# Mean breaking time of a driven harmonic bond

## Problem

A bond at the channel interface of a model transistor is a harmonic oscillator with levels $n=0,1,2,\dots$ Hot carriers and the surrounding solid make it jump between neighbouring levels, with constant rates

$$
n\to n+1:\ (n+1)P_u,\qquad n\to n-1:\ nP_d ,
$$

where $P_u>0$ and $P_d>0$. The bond starts in the ground level and breaks at the moment it first reaches level $N\ge 1$. A broken bond does not re-form. Write $r=P_d/P_u$.

(a) Show by first-passage times that the mean breaking time is

$$
T=\frac{1}{P_u}\sum_{n=1}^{N}\frac1n\sum_{m=0}^{n-1}r^m ,
$$

and that, for fixed $N$ and $P_u/P_d\to0$, the breaking rate $1/T$ approaches $NP_u(P_u/P_d)^{N-1}$ in the sense that their ratio tends to 1.

(b) Derive both statements again from the master equation.

(c) State what each route assumes.

(d) Evaluate $T$ for a narrow drain hot spot with $P_u/P_d=0.9$, and compare it with the weak-drive formula.

## Preliminary: the mean time is finite

Both routes use this fact. Fix a time $t_0>0$. From any level $n<N$, the probability of $N-n$ successive upward jumps within $t_0$ is positive. Let $\varepsilon>0$ be the smallest of these $N$ probabilities. The probability $S(t)$ that the bond is still intact then obeys $S(jt_0)\le(1-\varepsilon)^j$ for $j=0,1,2,\dots$ Since $S$ does not increase with time,

$$
T=\int_0^\infty S(t)\,dt\le t_0\sum_{j=0}^{\infty}(1-\varepsilon)^j=\frac{t_0}{\varepsilon}<\infty .
$$

The same bound holds for every starting level below $N$.

## (a) First route: climbing one level at a time

**Decomposition.** Jumps connect neighbouring levels, so a bond that starts at 0 must pass through $1,2,\dots,N-1$ before it reaches $N$. Let $\tau_n$ be the mean time from level $n$ to the first arrival at $n+1$. Then

$$
T=\sum_{n=0}^{N-1}\tau_n .
$$

**Recurrence.** The total rate of leaving level $n$ is $a_n=(n+1)P_u+nP_d$, so the mean wait there is $1/a_n$. The next jump is downward with probability $nP_d/a_n$. In that case the bond must first return from $n-1$ to $n$, which takes $\tau_{n-1}$ on average, and then start the climb to $n+1$ afresh, which takes $\tau_n$. Hence, for $n\ge1$,

$$
\tau_n=\frac1{a_n}+\frac{nP_d}{a_n}\left(\tau_{n-1}+\tau_n\right).
$$

Multiply by $a_n$ and subtract $nP_d\tau_n$ from both sides:

$$
(n+1)P_u\tau_n=1+nP_d\tau_{n-1}.
$$

**Solution.** Define $s_n=(n+1)P_u\tau_n$. Since $nP_d\tau_{n-1}=r\,nP_u\tau_{n-1}=r s_{n-1}$, the recurrence has constant coefficients:

$$
s_n=1+r s_{n-1},\qquad s_0=P_u\tau_0=1 .
$$

Iteration gives $s_n=1+r+\dots+r^n$, and therefore

$$
\tau_n=\frac{1}{(n+1)P_u}\sum_{m=0}^{n}r^m .
$$

Summing over $n=0,\dots,N-1$ and renaming $n+1$ as $n$ yields the stated $T$.

**Weak drive.** The product $P_u\tau_n$ is a polynomial of degree $n$ in $r$. As $r\to\infty$, the term of highest degree in $P_uT$ comes from the last climb, $n=N-1$:

$$
P_uT\simeq P_u\tau_{N-1}\simeq\frac{r^{N-1}}{N}
\quad\Longrightarrow\quad
\frac1T\simeq NP_u\left(\frac{P_u}{P_d}\right)^{N-1}.
$$

## (b) Second route: time spent in each level

**Master equation.** Let $p_n(t)$ be the probability that the bond is intact and in level $n$, with $n=0,\dots,N-1$ and $p_n(0)=\delta_{n0}$. Set $p_N=0$, because a bond that arrives at $N$ leaves the intact population. The net probability current from $n$ to $n+1$ is

$$
J_n=(n+1)\left(P_up_n-P_dp_{n+1}\right),\qquad 0\le n\le N-1 .
$$

With $J_{-1}=0$, conservation of probability reads

$$
\frac{dp_n}{dt}=J_{n-1}-J_n .
$$

**Integration over time.** Define $\theta_n=\int_0^\infty p_n\,dt$, the mean total time spent in level $n$, and $\Phi_n=\int_0^\infty J_n\,dt$. These integrals converge because $p_n\le S$. Also $p_n(\infty)=0$, so integrating the master equation gives

$$
-\delta_{n0}=\Phi_{n-1}-\Phi_n .
$$

The equation for $n=0$ gives $\Phi_0=1$, and the others give $\Phi_n=\Phi_{n-1}$. Every link of the ladder therefore carries a net total of one passage:

$$
(n+1)\left(P_u\theta_n-P_d\theta_{n+1}\right)=1,\qquad \theta_N=0 .
$$

**Solution from the top down.** Rearranged, this is

$$
\theta_n=\frac{1}{(n+1)P_u}+r\theta_{n+1}.
$$

Starting from $\theta_{N-1}=1/(NP_u)$ and substituting downward,

$$
\theta_n=\frac1{P_u}\sum_{k=n}^{N-1}\frac{r^{k-n}}{k+1}.
$$

**Sum over levels.** Because $S=\sum_n p_n$, the mean breaking time is $T=\sum_n\theta_n$. Exchange the order of the two finite sums: for fixed $k$, the index $n$ runs from 0 to $k$, and so does $m=k-n$. Thus

$$
T=\frac1{P_u}\sum_{k=0}^{N-1}\frac1{k+1}\sum_{m=0}^{k}r^m ,
$$

which is the stated result with $n=k+1$.

**Weak drive.** Here $P_u\theta_n$ is a polynomial of degree $N-1-n$ in $r$, so the highest degree belongs to the ground level. As $r\to\infty$,

$$
P_uT\simeq P_u\theta_0\simeq\frac{r^{N-1}}{N},
$$

which reproduces the limiting rate. The two routes describe the same limit differently. By the second, $\theta_0/T\to1$: nearly all of the mean time is spent in the ground level. By the first, $\tau_{N-1}/T\to1$: nearly all of the mean time is taken by the last climb, from the first arrival at $N-1$ to breaking.

## (c) What each route assumes

**Both routes** assume constant rates, jumps between neighbouring levels, no memory of earlier jumps, the linear factors $n+1$ and $n$, a finite $N$, and breaking at the first arrival at $N$. Neither requires $P_u<P_d$.

**The first route** uses the absence of memory when the bond returns to level $n$: the remaining climb again has mean $\tau_n$. It uses neighbouring jumps to write $T$ as a sum of climbs. Finiteness of $\tau_n$ permits the subtraction of $nP_d\tau_n$. The starting level enters at the end: a start in level $k$ gives $\sum_{n=k}^{N-1}\tau_n$.

**The second route** uses the master equation, the boundary value $p_N=0$, and the decay and integrability of $p_n$. Constancy of $P_u$ and $P_d$ enters when they are taken outside the time integrals. The starting level enters at the beginning: for initial probabilities $\pi_n$ on the intact levels, $\Phi_n=\pi_0+\dots+\pi_n$ replaces $\Phi_n=1$.

## (d) The hot spot

For $r\ne1$ the inner sum is geometric, and

$$
T=\frac{1}{P_d-P_u}\sum_{n=1}^{N}\frac{r^n-1}{n}.
$$

Let $T_w=r^{N-1}/(NP_u)$ be the weak-drive time. For $N\ge2$, $T$ contains $T_w$ and further positive terms, so $T>T_w$: the weak-drive formula overestimates the breaking rate. The terms with $m=N-2$ come from $n=N$ and $n=N-1$. They give the first correction,

$$
\frac{T}{T_w}=1+\frac{2N-1}{N-1}\,\frac{P_u}{P_d}+O\!\left(\frac{P_u^2}{P_d^2}\right).
$$

For the numerical model, take the assumed values $N=10$ and $P_d=10^{9}$ s$^{-1}$. The hot spot has $P_u/P_d=0.9$, hence $r=1.11$. Two positions outside it have the assumed ratios 0.1 and 0.01, with the same $N$ and $P_d$.

| $P_u/P_d$ | $T$ (s) | $T_w$ (s) | $T/T_w$ | $\tau_{N-1}/T$ | $\theta_0/T$ |
|---|---|---|---|---|---|
| 0.9 | 1.45 × 10⁻⁸ | 2.87 × 10⁻¹⁰ | 50.7 | 0.129 | 0.302 |
| 0.1 | 1.25 | 1 | 1.25 | 0.889 | 0.900 |
| 0.01 | 1.02 × 10¹⁰ | 1.00 × 10¹⁰ | 1.02 | 0.989 | 0.990 |

In the hot spot the model bond breaks after a mean time of 14.5 ns under continuous drive. The weak-drive formula gives 0.287 ns, so its rate is too large by a factor of 50.7.

In the hot spot the last climb takes less than one fifth of $T$, and the ground level holds the bond for less than half of $T$. The lower climbs and the excited levels must therefore be counted. At the weakest drive in the table both fractions exceed nine tenths, and the single term $T_w$ carries most of the mean time.

The full mean breaking time $T$ is compared with the weak-drive time $T_w$ in the plot, as a function of $P_u/P_d$ at fixed $N=10$ and $P_d=10^{9}$ s$^{-1}$. The two curves lie close together at $P_u/P_d=0.1$ and separate steadily as the drive grows, with $T_w$ far below $T$ at the hot-spot ratio 0.9.

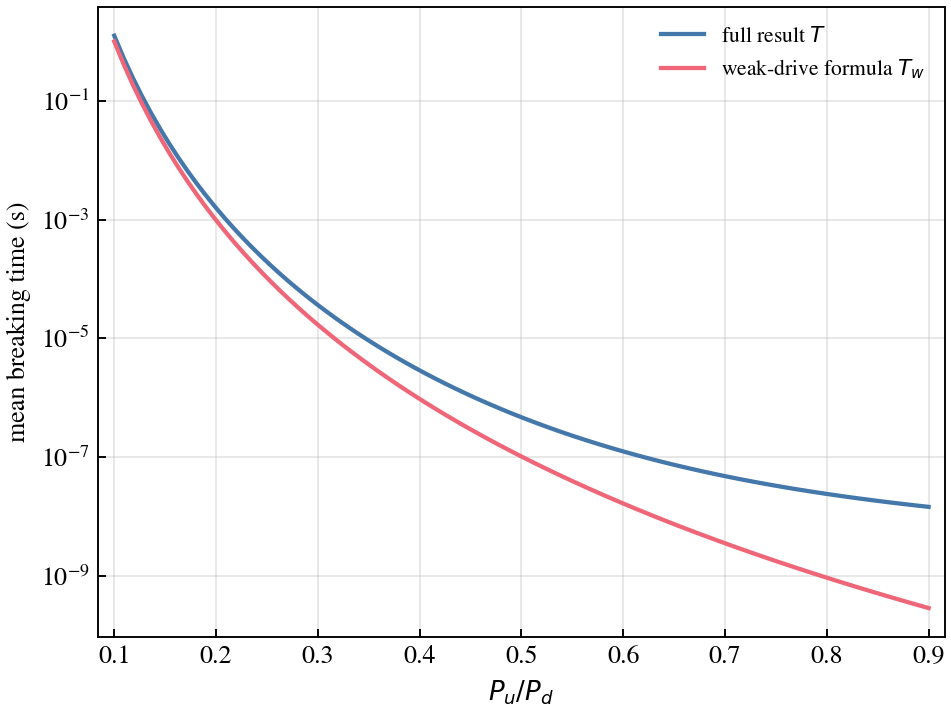

